# Appendix: Limits and scaling of the residual curvature of wafers bonded flat

## A.1 Premises and dimensional analysis

Two circular wafers of radius $R$ and thicknesses $h_1$ (lower) and $h_2$ (upper) consist of one isotropic, linearly elastic material with Young's modulus $E$ and Poisson ratio $\nu$. Define

$$H=h_1+h_2,\qquad \eta=\frac{h_2}{h_1},\qquad M=\frac{E}{1-\nu},\qquad D=\frac{EH^3}{12(1-\nu^2)}.$$

Wafer $i$ is stress-free in the shape $w=k_ir^2/2$ and has bow $b_i=k_iR^2/2$. Heights are measured upward in the assembled stack, so positive curvature is concave upward for both wafers. Identically bowed wafers placed face to face therefore have $k_2=-k_1$.

Frictionless chucks flatten the wafers, which are then bonded and released. The interface neither slips nor opens, the temperature is constant, and the released pair carries no load. We take axisymmetric shapes, thin plates ($H\ll R$) and small slopes, as described by Föppl–von Kármán theory.

Since $E$ is the single parameter containing the dimension of force, the shape cannot depend on it. Scale radial distances by $R$, heights by $H$ and in-plane displacements by $H^2/R$. Every strain term then carries the factor $H^2/R^2$, and the released bow has the form

$$\frac bH=\mathcal F\left(\eta,\frac{b_1}{H},\frac{b_2}{H},\nu\right).$$

At fixed initial bows it is independent of the radius.

## A.2 Small bow

For $|b_i|\ll H$, drop strains quadratic in the slope. Measure $z$ from the midplane of the stack, so that the wafer midplanes lie at $z_1=-h_2/2$ and $z_2=h_1/2$. Flattening produces the equibiaxial strain $k_i(z-z_i)$. Release without slip adds a common stretch $e$ and curvature $k$:

$$\varepsilon=k_i(z-z_i)+e-kz.$$

The stress is $M\varepsilon$, and the energy per area is

$$U=M\int\varepsilon^2dz=MHe^2+\frac{M}{12}\left(H^3k^2-2k\sum_ih_i^3k_i+\sum_ih_i^3k_i^2\right).$$

Its minimum lies at $e=0$ and at the linear-theory curvature

$$k_L=\frac{h_1^3k_1+h_2^3k_2}{(h_1+h_2)^3}=\frac{k_1+\eta^3k_2}{(1+\eta)^3}.\tag{A1}$$

Equal wafers of thickness $h$ with the same curvature $k_0$ retain $k_0/4$ and three quarters of the energy stored on the chucks. With $k_1=-k_2=k_0$ they stay flat and retain all of it, $U=Mh^3k_0^2/6$. For $k_0>0$ the bending stress is then $+Mk_0h/2$ at the interface and $-Mk_0h/2$ at the outer faces.

## A.3 Thickness ratio and curvature ratio

**Very unequal thicknesses.** For $\eta\ll1$ at fixed curvatures,

$$k_L=k_1(1-3\eta+6\eta^2)+(k_2-10k_1)\eta^3+O(\eta^4).$$

The thin wafer stiffens the stack at first order, whereas its own curvature enters at third order. The limit $\eta\gg1$ follows by exchanging the indices and replacing $\eta$ by $1/\eta$, which gives $k_L=k_2(1-3/\eta+\dots)$.

**Crossovers.** Stiffening halves the contribution of wafer 1 at $\eta=2^{1/3}-1$. The ratio of the two contributions to (A1) is $\eta^3k_2/k_1$. Wafer 1 dominates below, and wafer 2 above,

$$\eta_c=|k_1/k_2|^{1/3}.$$

For curvatures of opposite sign, $k_L$ passes through zero at $\eta_c$.

**Nearly equal thicknesses.** With $\delta=(h_1-h_2)/H$, $k_s=(k_1+k_2)/2$ and $k_a=(k_1-k_2)/2$, equation (A1) becomes

$$k_L=\tfrac14\left[k_s(1+3\delta^2)+k_a(3\delta+\delta^3)\right].$$

For equal curvatures, one quarter is thus the smallest retained fraction, and thickness mismatch enters at second order. For opposite bow it enters at first order. To leading order it outweighs a small curvature imbalance when $|\delta|>|k_s/3k_a|$.

## A.4 Thinning after bonding

Let the upper wafer be reduced from its outer face to thickness $t$, without added stress. In linear theory the energy minimum equates $k(h_1+t)^3/12$ to the first moment of the flattening strain about the new midplane. The remaining layer has mean flattening strain $-k_2(h_2-t)/2$, and its centre lies $h_1/2$ above that plane. Hence

$$k_t=\frac{k_1h_1^3+k_2\left[t^3-3h_1t(h_2-t)\right]}{(h_1+t)^3}.$$

For equal wafers with $k_1=-k_2=k_0$ and $\tau=t/h$,

$$\frac{k_t}{k_0}=\frac{(1-\tau)(1+4\tau+\tau^2)}{(1+\tau)^3}.\tag{A2}$$

The ratio starts as $\tfrac34(1-\tau)$, reaches one half at $\tau$ = 0.484, and approaches unity as $1-6\tau^2$. A wafer that is already thin when bonded gives $1-3\eta$ instead, so the order of bonding and thinning matters.

## A.5 Bow amplitude

Flattening also removes the Gaussian curvature $k_i^2$ and leaves membrane forces in each wafer. These are in equilibrium and vanish normal to the rim, so integration by parts shows that their moment about the stack midplane does no work in bending. The pair therefore acts as one plate with preferred curvature $k_L$ and with the thickness-averaged stress-free Gaussian curvature

$$K=\frac{h_1k_1^2+h_2k_2^2}{H}.$$

The Cauchy–Schwarz inequality gives $|k_L|\le\sum_i(h_i/H)|k_i|\le\sqrt K$.

For a spherical shape of curvature $k$, compatibility requires $\nabla^2(N_r+N_\theta)=-EH(k^2-K)$, where $N_r$ and $N_\theta$ are the radial and hoop forces per length. With equilibrium, $N_\theta=d(rN_r)/dr$, and a free rim,

$$N_r=\frac{EH}{16}(k^2-K)(R^2-r^2).\tag{A3}$$

Introduce

$$k_*=\frac{4H}{R^2\sqrt{1-\nu}},\qquad b_*=\frac{2H}{\sqrt{1-\nu}},\qquad Q=\frac{K}{k_*^2},\qquad x_L=\frac{k_L}{k_*}.$$

With $\rho=r/R$, the scaled slope $\varphi=(dw/dr)/(k_*R)$ obeys the plate equation and the condition of a moment-free rim:

$$\varphi''+\frac{\varphi'}{\rho}-\frac{\varphi}{\rho^2}=\frac{R^2N_r}{D}\varphi,\qquad \varphi'(1)+\nu\varphi(1)=(1+\nu)x_L.\tag{A4}$$

Define $k$ for a general shape as the rim slope divided by $R$, so that $x=k/k_*=\varphi(1)$. Multiply (A4) by $\rho^2$ and integrate from 0 to 1. The left side gives $(1+\nu)(x_L-x)$. On the right insert the spherical shape $\varphi=x\rho$, for which $R^2N_r/D=-12(1+\nu)(Q-x^2)(1-\rho^2)$. The result is

$$x\,(1+x^2-Q)=x_L.\tag{A5}$$

**Small amplitude, $Q\ll1$.** The linear solution is spherical, so (A5) yields the leading correction of (A4):

$$k=k_L\left[1+\frac{K-k_L^2}{k_*^2}+O(Q^2)\right].\tag{A6}$$

The correction increases $|k|$. Equal wafers with equal curvature retain the fraction $\tfrac14\left[1+\tfrac{15}{16}(k_0/k_*)^2\right]$.

**Large amplitude, $Q\gg1$.** Here we adopt the spherical shape as a trial form. Expanding (A5) about $x=\sqrt Q$ for $k_L\ge0$ gives

$$k\simeq\sqrt K\left[1-\frac{1-k_L/\sqrt K}{2Q}\right].$$

In this approximation equal wafers with equal curvature retain $1-\tfrac38(k_*/k_0)^2$. The crossover from one quarter to full retention lies at bows of order $b_*$.

**Buckling of a balanced pair.** For $k_L=0$ the flat state solves (A4), but (A3) puts it under radial compression. Linearising about it gives the regular solution

$$\varphi\propto\rho\,e^{-s\rho^2/2}\,{}_1F_1(a;2;s\rho^2),\qquad s^2=12(1+\nu)Q,\qquad a=1-\frac s4,$$

where ${}_1F_1$ is Kummer's function. The rim condition becomes

$$(1+\nu-s)\,{}_1F_1(a;2;s)+sa\,{}_1F_1(a+1;3;s)=0.\tag{A7}$$

Its smallest positive root fixes the threshold $Q_c$, above which the flat state is unstable to a deflection of either sign. For equal wafers with opposite bow, the critical initial bow is $b_c=b_*\sqrt{Q_c}$. The spherical approximation (A5) places the threshold at $Q=1$, with $x=\pm\sqrt{Q-1}$ beyond it.

A pair with equal curvatures passes smoothly from one quarter to full retention as the initial bow grows, whereas a pair with opposite bow stays flat up to a threshold and then buckles toward the same limit. The curves show $|k|/k_0$ in the spherical approximation (A5) against $b_1/b_*=\sqrt Q$, for equal wafers with $k_1=\pm k_2=k_0$. The vertical line marks the lower threshold given by (A7), $b_c/b_*$ = 0.81 for an assumed $\nu$ = 0.17.

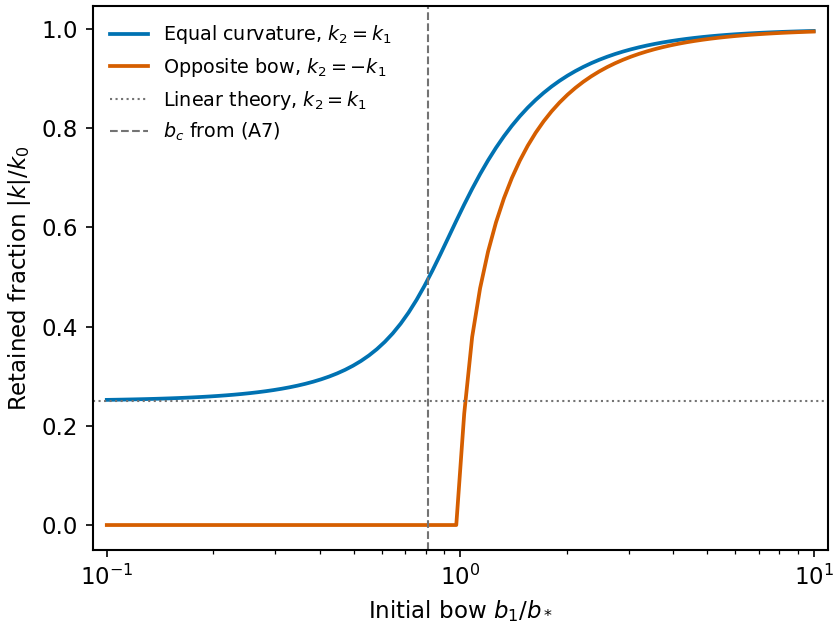

## A.6 Two fused silica wafers with opposite bow

Take $h$ = 500 µm, $R$ = 100 mm and $b_1=-b_2$ = 50 µm, so that $k_0$ = 0.0100 m⁻¹. The silica is represented by a model solid with assumed values $E$ = 70 GPa and $\nu$ = 0.17. Stresses, energies, corrections and thresholds below are those of this model.

The released pair is flat and stores a bending energy of 0.176 mJ/m². The bending stress at the interface is 0.211 MPa in tension. Equation (A3) adds a membrane compression of 4.38 kPa at the centre.

The crossover bow is $b_*$ = 2.20 mm. Equation (A7) gives $Q_c$ = 0.656, below the spherical estimate, and $b_c$ = 1.78 mm. The pair has $Q$ = 5.19 × 10⁻⁴ and is stable against axisymmetric buckling.

The table lists departures from this balanced case, with the linear bow $b_L=k_LR^2/2$ from (A1) and the relative correction to $k$ from (A6).

| Case | $h_1$, $h_2$ (µm) | $b_1$, $b_2$ (µm) | $b_L$ (µm) | Correction (%) |
|---|---|---|---|---|
| Unequal bows | 500, 500 | 50, −40 | 1.25 | 0.043 |
| Unequal thicknesses | 505, 495 | 50, −50 | 0.375 | 0.052 |
| Thin upper wafer | 500, 50 | 50, −50 | 37.5 | 0.075 |
| Upper wafer turned over | 500, 500 | 50, 50 | 12.5 | 0.049 |

Each correction is below one part in a thousand. The bow in the first row vanishes if the upper wafer is given the thickness $\eta_ch_1$ = 539 µm. Thinning the upper wafer of the balanced pair to 50 µm after bonding gives, by (A2), a bow of 47.7 µm. This exceeds the 37.5 µm of the third row, although the final thicknesses are the same.